# The overtone-to-fundamental ratio of resonance Raman lines in the short-time limit

Light tuned to an electronic transition can leave one, two or more vibrational quanta behind when it scatters. The one-quantum Raman line is the fundamental, and the two-quantum line is the first overtone. We derive the ratio of their strengths, $I_2/I_1$, and solve it for the displacement $\Delta_k$, the shift in the equilibrium position of vibration $k$ caused by the electronic excitation. The route is to write the scattering amplitude as an integral over time, evaluate the integrand for harmonic vibrations, and expand it about $t=0$.

## 1. Premises and conventions

**P1. Two electronic states.** The scatterer has a ground state $g$ and one excited state $e$. In each state the nuclei move on a potential surface (Born–Oppenheimer approximation). The transition dipole $\mu$ is real, lies along the polarisation of the light and does not depend on the nuclear positions (Condon approximation).

**P2. Displaced harmonic modes.** Each vibrational mode $j$ is harmonic and has the same angular frequency $\omega_j$ in both states. Its coordinate $q_j$ is dimensionless: it is the normal coordinate divided by $\sqrt{\hbar/(m_j\omega_j)}$, where $m_j$ is the mass of the mode. Excitation moves the potential minimum from $q_j=0$ to $q_j=\Delta_j$.

With ladder operators defined by $q_j=(a_j+a_j^\dagger)/\sqrt2$ and $[a_j,a_j^\dagger]=1$, the vibrational Hamiltonians of the two states are

$$H_g=\sum_j\hbar\omega_j\,a_j^\dagger a_j,\qquad H_e=\hbar\omega_{00}+\sum_j\hbar\omega_j\,(a_j^\dagger-\beta_j)(a_j-\beta_j). \tag{1}$$

Here $\beta_j=\Delta_j/\sqrt2$, and energies are counted from the lowest level of $g$. The zero-phonon energy $\hbar\omega_{00}$ is the distance between the lowest levels of the two states. The Huang–Rhys factor of mode $j$ is defined as $S_j=\beta_j^2=\Delta_j^2/2$.

**P3. Zero temperature.** The scatterer starts in $|0\rangle$, with no quanta in any mode. It ends in $|n\rangle$, with $n$ quanta in one chosen mode $k$ and none in the others.

**P4. Resonant scattering of weak light.** The Kramers–Heisenberg formula of second-order perturbation theory applies, with its resonant term kept and its antiresonant term dropped. Every vibrational level $|v\rangle$ of state $e$, of energy $\hbar\omega_v$, has the same amplitude decay rate $\Gamma>0$. For a laser field varying as $e^{-i\omega_Lt}$, the Raman amplitude is then

$$\alpha_n=\frac{\mu^2}{\hbar}\sum_v\frac{\langle n|v\rangle\langle v|0\rangle}{\omega_v-\omega_L-i\Gamma}. \tag{2}$$

We define the strength of line $n$ as $I_n=|\alpha_n|^2$. The Kramers–Heisenberg cross-section for photon scattering is proportional to $\omega_L(\omega_L-n\omega_k)^3I_n$. Let $N_n$ be the photon count integrated over line $n$ and corrected for detection efficiency and reabsorption. Counts then convert to strengths by

$$\frac{I_2}{I_1}=\frac{N_2}{N_1}\left(\frac{\omega_L-\omega_k}{\omega_L-2\omega_k}\right)^3. \tag{3}$$

Two further premises, P5 and P6, define the short-time limit in Section 4.

## 2. From a sum over levels to an integral over time

Because $\Gamma$ is positive, each denominator in Eq. (2) can be written as a convergent integral:

$$\frac{1}{\omega_v-\omega_L-i\Gamma}=i\int_0^\infty e^{i(\omega_L-\omega_v)t-\Gamma t}\,dt.$$

The levels $|v\rangle$ are a complete set of eigenstates of $H_e$, so

$$\sum_v|v\rangle\, e^{-i\omega_vt}\,\langle v|=e^{-iH_et/\hbar}.$$

Inserting both relations into Eq. (2) removes the sum:

$$\alpha_n=\frac{i\mu^2}{\hbar}\int_0^\infty e^{i\omega_Lt-\Gamma t}\,C_n(t)\,dt,\qquad C_n(t)=\langle n|e^{-iH_et/\hbar}|0\rangle. \tag{4}$$

The function $C_n(t)$ is the overlap of two vibrational states. One is the initial state after it has moved for a time $t$ on the excited surface, and the other is the final state of the Raman process. At $t=0$ the overlap vanishes for $n\ge1$, since $|n\rangle$ and $|0\rangle$ are orthogonal. The Raman amplitude therefore comes from the motion that follows the excitation.

## 3. The overlap for displaced oscillators

The terms of $H_e$ belonging to different modes commute. Hence $C_n(t)$ is $e^{-i\omega_{00}t}$ times a product of one factor for each mode. Take one mode, drop its index, and define

$$b=a-\beta,\qquad U=e^{-i\omega t\,b^\dagger b},\qquad |\psi\rangle=U|0\rangle,\qquad c_n=\langle n|\psi\rangle.$$

**Step 1: the moving state is an eigenstate of $a$.** The operator $b$ obeys the same commutation rule as $a$, so it lowers $b^\dagger b$ by one. It follows that $bU=e^{-i\omega t}Ub$. From $a|0\rangle=0$ we have $b|0\rangle=-\beta|0\rangle$, and so $b|\psi\rangle=-\beta e^{-i\omega t}|\psi\rangle$. Adding $\beta|\psi\rangle$ to both sides gives

$$a|\psi\rangle=z|\psi\rangle,\qquad z=\beta\,(1-e^{-i\omega t}). \tag{5}$$

The mean coordinate is thus $\langle q\rangle=\sqrt2\,\mathrm{Re}\,z=\Delta(1-\cos\omega t)$. The vibration starts at the old minimum and swings about the new one.

**Step 2: all overlaps follow from $c_0$.** Multiply Eq. (5) from the left by $\langle n|$ and use $\langle n|a=\sqrt{n+1}\,\langle n+1|$. The result is $\sqrt{n+1}\,c_{n+1}=zc_n$, and repeated use gives $c_n=z^nc_0/\sqrt{n!}$.

**Step 3: the Schrödinger equation fixes $c_0$.** Since $\langle0|a^\dagger=0$,

$$i\frac{dc_0}{dt}=\omega\,\langle0|(a^\dagger-\beta)(a-\beta)|\psi\rangle=-\omega\beta\,(z-\beta)\,c_0=S\omega\,e^{-i\omega t}c_0.$$

Integration from $c_0(0)=1$ gives $\ln c_0=-S(1-e^{-i\omega t})$. Together with Step 2,

$$c_n(t)=\frac{\beta^n}{\sqrt{n!}}\,(1-e^{-i\omega t})^n\exp\!\left[-S(1-e^{-i\omega t})\right]. \tag{6}$$

**Step 4: assemble the modes.** Mode $k$ contributes $c_n$, and each other mode contributes its own $c_0$. Define the vertical transition frequency $\omega_V$ and the detuning $\delta$ by

$$\omega_V=\omega_{00}+\sum_jS_j\omega_j,\qquad \delta=\omega_L-\omega_V. \tag{7}$$

By Eq. (1), $\hbar\omega_V=\langle0|H_e|0\rangle$ is the mean energy needed to excite the electrons while the vibrational state is left unchanged. A positive $\delta$ puts the laser above this energy. Substituting Eq. (6) into Eq. (4) and eliminating $\omega_{00}$ gives the full amplitude under P1 to P4:

$$\alpha_n=\frac{i\mu^2}{\hbar}\frac{\beta_k^n}{\sqrt{n!}}\int_0^\infty(1-e^{-i\omega_kt})^n\,e^{i\delta t-\Gamma t-\Phi(t)}\,dt, \tag{8}$$

where

$$\Phi(t)=\sum_jS_j\left(1-e^{-i\omega_jt}-i\omega_jt\right).$$

## 4. The short-time limit

The choice of $\omega_V$ has removed the term linear in $t$ from $\Phi$. Its Taylor series begins

$$\Phi(t)=\frac{\sigma^2t^2}{2}-\frac{i}{6}\sum_jS_j\omega_j^3t^3+\dots,\qquad \sigma^2=\sum_jS_j\omega_j^2=\frac12\sum_j\Delta_j^2\omega_j^2. \tag{9}$$

The first term makes the integrand of Eq. (8) decay as a Gaussian, in a time of order $1/\sigma$. Let $\omega_{\max}$ be the highest frequency among the displaced modes. Taylor's theorem bounds the rest of the series:

$$\left|\Phi-\frac{\sigma^2t^2}{2}\right|\le\frac16\sum_jS_j\omega_j^3t^3\le\frac{\omega_{\max}}{\sigma}\,\frac{(\sigma t)^3}{6}.$$

By the same theorem, $1-e^{-i\omega_kt}$ differs from $i\omega_kt$ by a fraction of at most $\omega_kt/2$. For $t$ of order $1/\sigma$, both errors are of order $\omega_{\max}/\sigma$. The next premise makes them small.

**P5. Fast decay.** The overlap decays before any mode has moved through much of its cycle: $\sigma\gg\omega_{\max}$.

The vibrations are periodic, so the overlap can grow again at later times. The modulus of the exponential factor in Eq. (8) is

$$W(t)=\exp\!\Big[-\Gamma t-\sum_jS_j(1-\cos\omega_jt)\Big]. \tag{10}$$

**P6. No revival.** After its first decay, $W(t)$ stays so small that later times can be left out of the integral.

For a single mode, $W$ returns to $e^{-2\pi\Gamma/\omega_k}$ after one period, so P6 requires $2\pi\Gamma\gg\omega_k$. With several modes, each one that is out of step at that moment lowers $W$ further.

Under P5 and P6 we replace $\Phi$ by $\sigma^2t^2/2$ and $1-e^{-i\omega_kt}$ by $i\omega_kt$. Equation (8) becomes

$$\alpha_n=\frac{i\mu^2}{\hbar}\,\frac{(i\beta_k\omega_k)^n}{\sqrt{n!}}\,J_n,\qquad J_n=\int_0^\infty t^n\,e^{i\delta t-\Gamma t-\sigma^2t^2/2}\,dt. \tag{11}$$

Thus $|\alpha_n|$ is proportional to $S_k^{n/2}\omega_k^n|J_n|/\sqrt{n!}$. The chosen mode sets the prefactor, while all the modes act together in $J_n$ through $\delta$ and $\sigma$.

The case $n=0$ identifies these two parameters. By the optical theorem, the absorption cross-section is proportional to $\omega_L\,\mathrm{Im}\,\alpha_0$, and Eq. (11) gives $\mathrm{Im}\,\alpha_0=(\mu^2/\hbar)\,\mathrm{Re}\,J_0$. For $\Gamma/\sigma\to0$,

$$\mathrm{Re}\,J_0=\int_0^\infty\cos(\delta t)\,e^{-\sigma^2t^2/2}\,dt=\frac1\sigma\sqrt{\frac\pi2}\;e^{-\delta^2/(2\sigma^2)}.$$

The absorption cross-section divided by $\omega_L$ is therefore a Gaussian band with centre $\omega_V$ and standard deviation $\sigma$. Both $\delta$ and $\sigma$ can be read from that band.

## 5. The ratio at any detuning

Substitute $u=\sigma t$ and introduce the complex number $p=(\Gamma-i\delta)/\sigma$. Then

$$J_n=\frac{K_n}{\sigma^{n+1}},\qquad K_n=\int_0^\infty u^n\,e^{-pu-u^2/2}\,du.$$

Completing the square in the exponent gives $K_0$ in terms of the complementary error function. For the higher integrals, integrate the derivative of $u^ne^{-pu-u^2/2}$ from zero to infinity. The boundary terms give $-1$ for $n=0$ and zero for $n\ge1$. Hence

$$K_0=\sqrt{\frac\pi2}\,e^{p^2/2}\,\mathrm{erfc}\frac{p}{\sqrt2},\qquad K_1=1-pK_0,\qquad K_{n+1}=nK_{n-1}-pK_n. \tag{12}$$

Define the share of mode $k$ in the variance of the band,

$$f_k=\frac{S_k\omega_k^2}{\sigma^2}=\frac{\Delta_k^2\omega_k^2}{2\sigma^2}.$$

By Eq. (9) the shares add up to one, so $f_k\le1$. Dividing the squared moduli of two successive amplitudes in Eq. (11) cancels the dipole:

$$\frac{I_{n+1}}{I_n}=\frac{f_k}{n+1}\left|\frac{K_{n+1}}{K_n}\right|^2. \tag{13}$$

For $n=1$ this is the overtone-to-fundamental ratio in the short-time limit:

$$\frac{I_2}{I_1}=\frac{S_k\omega_k^2}{2}\left|\frac{J_2}{J_1}\right|^2=\frac{\Delta_k^2\omega_k^2}{4\sigma^2}\left|\frac{K_2}{K_1}\right|^2. \tag{14}$$

## 6. The laser at band centre

Set $\delta=0$ and take $\Gamma\ll\sigma$, so that $p\to0$. Equation (12) gives

$$K_0=\sqrt{\frac\pi2},\quad K_1=1,\quad K_2=\sqrt{\frac\pi2},\quad K_3=2,\quad K_4=3\sqrt{\frac\pi2}.$$

With $|K_2/K_1|^2=\pi/2$, Eq. (14) becomes

$$\boxed{\frac{I_2}{I_1}=\frac{\pi\,\Delta_k^2\omega_k^2}{8\sigma^2}=\frac\pi4\,f_k} \tag{15}$$

The ratio at band centre thus measures the share of mode $k$ in the variance of the absorption band. If a single mode is displaced, $f_k=1$ and $\sigma=\sqrt{S_k}\,\omega_k$, so P5 requires $S_k\gg1$. The conditions $\Gamma\ll\sigma$ and $2\pi\Gamma\gg\omega_k$ can then be met together, and under them the ratio is $\pi/4$. Displacing further modes increases $\sigma$ and brings the ratio below $\pi/4$.

The next two members of the series follow from Eq. (13):

$$\frac{I_3}{I_2}=\frac{8}{3\pi}\,f_k,\qquad \frac{I_4}{I_3}=\frac{9\pi}{32}\,f_k. \tag{16}$$

**Correction for damping.** Differentiation under the integral gives $dK_n/dp=-K_{n+1}$. To first order in $p$, the quotient $K_2/K_1$ is therefore multiplied by

$$1-p\left(\frac{K_3}{K_2}-\frac{K_2}{K_1}\right)_{p=0}=1-p\,\frac{4-\pi}{\sqrt{2\pi}}.$$

The squared modulus of this factor contains, to first order, twice the real part of $p$, and $\mathrm{Re}\,p=\Gamma/\sigma$. So

$$\frac{I_2}{I_1}\simeq\frac\pi4\,f_k\left[1-(4-\pi)\sqrt{\frac2\pi}\;\frac\Gamma\sigma\right]. \tag{17}$$

A small detuning changes the imaginary part of $p$ and enters at second order.

**Correction for the finite vibrational frequency.** To first order, the terms dropped under P5 multiply the integrand of $J_n$ by

$$1-\frac{i}{2}\,n\omega_kt+\frac i6\sum_jS_j\omega_j^3t^3.$$

At $\delta=0$ the integral $J_n$ is real, and this correction to it is imaginary. The strengths $I_n$ at band centre therefore change at second order in $\omega_{\max}/\sigma$.

## 7. The laser far from the band

Write $s=\Gamma-i\delta$, and let $|\delta|$ grow at fixed $\Gamma$. For a function $h(t)$ that is bounded together with its derivatives, repeated integration by parts gives an asymptotic series:

$$\int_0^\infty h(t)\,e^{-st}\,dt=\frac{h(0)}{s}+\frac{h'(0)}{s^2}+\frac{h''(0)}{s^3}+\dots \tag{18}$$

In other words, each power $t^m$ in the Taylor series of $h$ contributes $m!/s^{m+1}$. For the integral $J_n$ we have

$$h=t^ne^{-\sigma^2t^2/2}=t^n-\frac{\sigma^2}{2}\,t^{n+2}+\dots,$$

and therefore

$$J_n=\frac{n!}{s^{n+1}}\left[1-\frac{(n+1)(n+2)\,\sigma^2}{2s^2}+\dots\right].$$

The quotient needed in Eq. (14) is $J_2/J_1=(2/s)(1-3\sigma^2/s^2+\dots)$. Using $|s|^2=\delta^2+\Gamma^2$, and $s^2\simeq-\delta^2$ in the correction term, we find

$$\left|\frac{J_2}{J_1}\right|^2=\frac{4}{\delta^2}\left[1+\frac{6\sigma^2-\Gamma^2}{\delta^2}+\dots\right].$$

At large detuning, Eq. (14) thus tends to

$$\boxed{\frac{I_2}{I_1}\to\frac{2S_k\omega_k^2}{\delta^2}=\frac{\Delta_k^2\omega_k^2}{\delta^2}} \tag{19}$$

The width $\sigma$ has dropped out of the leading term. The fundamental falls as $\delta^{-4}$ and the overtone as $\delta^{-6}$.

The series (18) can also be applied directly to the full amplitude (8). There $h=(1-e^{-i\omega_kt})^ne^{-\Phi}$, which is bounded together with its derivatives because $\mathrm{Re}\,\Phi\ge0$ and the derivatives of $\Phi$ are bounded. Its Taylor series is

$$h=(i\omega_kt)^n\left(1-\frac i2\,n\omega_kt+\dots\right).$$

With $s\simeq-i\delta$, the second term multiplies the leading amplitude by $1+n(n+1)\omega_k/(2\delta)$. This factor is $1+\omega_k/\delta$ for the fundamental and $1+3\omega_k/\delta$ for the overtone. Dividing and squaring gives

$$\frac{I_2}{I_1}=\frac{2S_k\omega_k^2}{\delta^2}\left[1+\frac{4\omega_k}{\delta}+O(\delta^{-2})\right]. \tag{20}$$

The leading term is again Eq. (19). That limit therefore follows from P1 to P4 without P5 or P6, since the large detuning itself selects the behaviour near $t=0$.

## 8. The displacement from one ratio

Solving Eqs. (15) and (19) for the displacement gives

$$|\Delta_k|=\frac{\sigma}{\omega_k}\sqrt{\frac8\pi\,\frac{I_2}{I_1}}\quad\text{(band centre)},\qquad |\Delta_k|=\frac{|\delta|}{\omega_k}\sqrt{\frac{I_2}{I_1}}\quad\text{(large detuning)}. \tag{21}$$

The first form holds under P1 to P6 with $|\delta|\ll\sigma$ and $\Gamma\ll\sigma$, and it needs the width of the absorption band. The second holds under P1 to P4 in the limit of large $|\delta|$ at fixed $\Gamma$, and it needs the position of the band. By Eq. (20), the second form returns the true magnitude times $1+2\omega_k/\delta$, to first order in $1/\delta$.

The transition dipole, the laser power and the number of scatterers are common to both lines and cancel. One ratio thus fixes the absolute size of $\Delta_k$ without an absolute cross-section. The sign remains undetermined, because the strengths depend on $\Delta_k^2$. For a single displaced mode that meets the conditions of the first form, the ratio is $\pi/4$ and that form reduces to $|\Delta_k|=\sqrt2\,\sigma/\omega_k$, so the information then comes from the band width.

The integral $J_1$ in Eq. (11) is the same for every mode. The fundamentals of two modes $j$ and $k$ consequently obey

$$\frac{I_1^{(j)}}{I_1^{(k)}}=\frac{\Delta_j^2\omega_j^2}{\Delta_k^2\omega_k^2}.$$

Once one overtone ratio has fixed $|\Delta_k|$, the fundamentals fix the magnitudes of the other displacements.

## 9. Illustration: multiple LO lines in a model of ZnO

Consider a model of a ZnO scatterer excited at 325 nm, a photon energy of 3.815 eV. We assume that its zero-phonon energy equals the band gap of ZnO, 3.44 eV (compiled value, Miglio 2020). The other parameters are assumed:

- a longitudinal optical (LO) mode $k$ with $\hbar\omega_k$ = 70 meV and $S_k$ = 3;
- one low-frequency mode $b$ with $\hbar\omega_b$ = 20 meV and $S_b$ = 8;
- a damping $\hbar\Gamma$ = 15 meV.

They are chosen to put the band centre near the laser line. The results below belong to this model and are not properties of the material.

**Band parameters.** Equation (7) gives a vertical energy of 3.810 eV and a detuning $\hbar\delta$ = 4.9 meV. Equation (9) gives $\hbar\sigma$ = 134 meV, and the share of the LO mode is $f_k$ = 0.821. With $\delta/\sigma$ = 0.037 and $\Gamma/\sigma$ = 0.11, the band-centre form is the one to use.

**Short-time premises.** The expansion parameter of P5 is $\omega_k/\sigma$ = 0.52. For P6, Eq. (10) gives $W$ = 1.5 × 10⁻⁵ after one period of the LO mode. After one period of mode $b$, the damping factor limits $W$ to at most 0.0090.

**Line strengths.** The table lists $I_n/I_1$ at three levels of approximation. The band-centre column sets $p=0$, and the short-time column keeps the model's $\delta$ and $\Gamma$. The last column comes from numerical integration of Eq. (8), which uses neither P5 nor P6.

| Line | Raman shift (meV) | Band centre, Eqs. (15), (16) | Short time, Eq. (13) | Full integral, Eq. (8) |
|---|---|---|---|---|
| 2LO | 140 | 0.645 | 0.597 | 0.610 |
| 3LO | 210 | 0.450 | 0.391 | 0.409 |
| 4LO | 280 | 0.326 | 0.268 | 0.280 |

The band-centre ratio for the 2LO line, 0.645, lies below the single-mode value $\pi/4$ = 0.785 because mode $b$ supplies part of the variance. The damping correction of Eq. (17) lowers it to 0.595, which is within 1 percent of the short-time entry. The full integral differs from the short-time entry by 2.2 percent, and this is the combined effect of P5 and P6 on the ratio.

How far can the laser move from the band centre before the ratio changes? The plot shows the short-time ratio of Eq. (14), which is even in $\delta$, against $|\delta|/\sigma$ at fixed $f_k$ = 0.821 and $\Gamma/\sigma$ = 0.11, together with the limits (15) and (19). The ratio stays a little below the band-centre value out to $|\delta|\approx\sigma$, bends down beyond about $2\sigma$, and approaches the $\delta^{-2}$ law from above only when the detuning is many times $\sigma$.

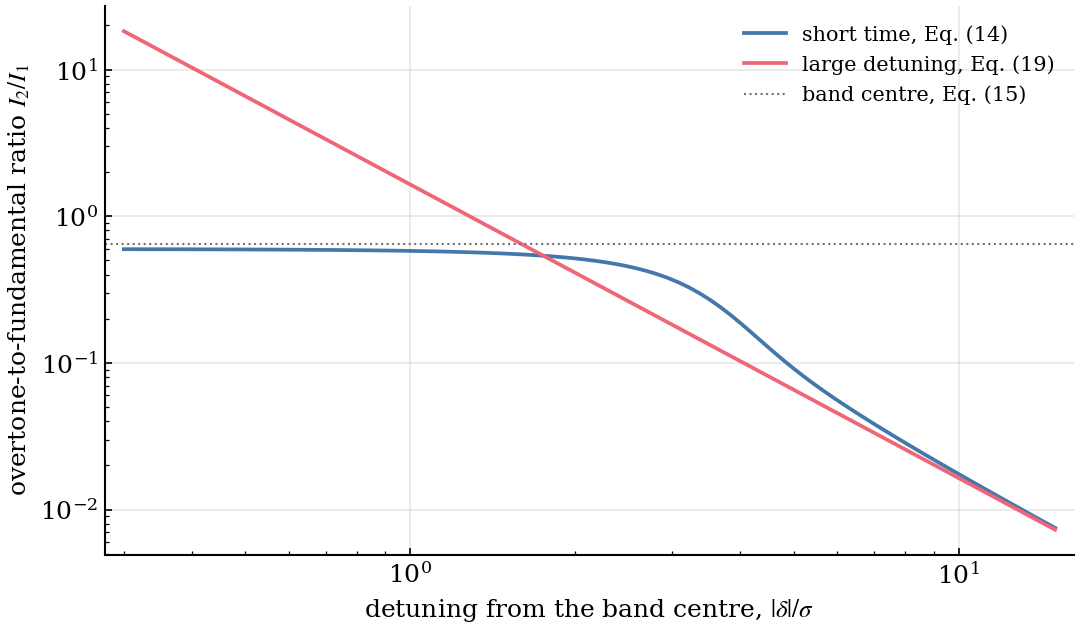

**Recovering the displacement.** Treat the full result as a reading. The model's 2LO and 1LO photon counts stand in the ratio 0.577, which Eq. (3) converts to $I_2/I_1$ = 0.610. With the band width known, the first form of Eq. (21) gives $|\Delta_k|$ = 2.38. Solving Eq. (14) instead, with the model's $\delta$ and $\Gamma$ kept, gives 2.48. The value built into the model is $\sqrt{2S_k}$ = 2.45, so one overtone ratio and the band width recover the LO displacement to within 5 percent by either route.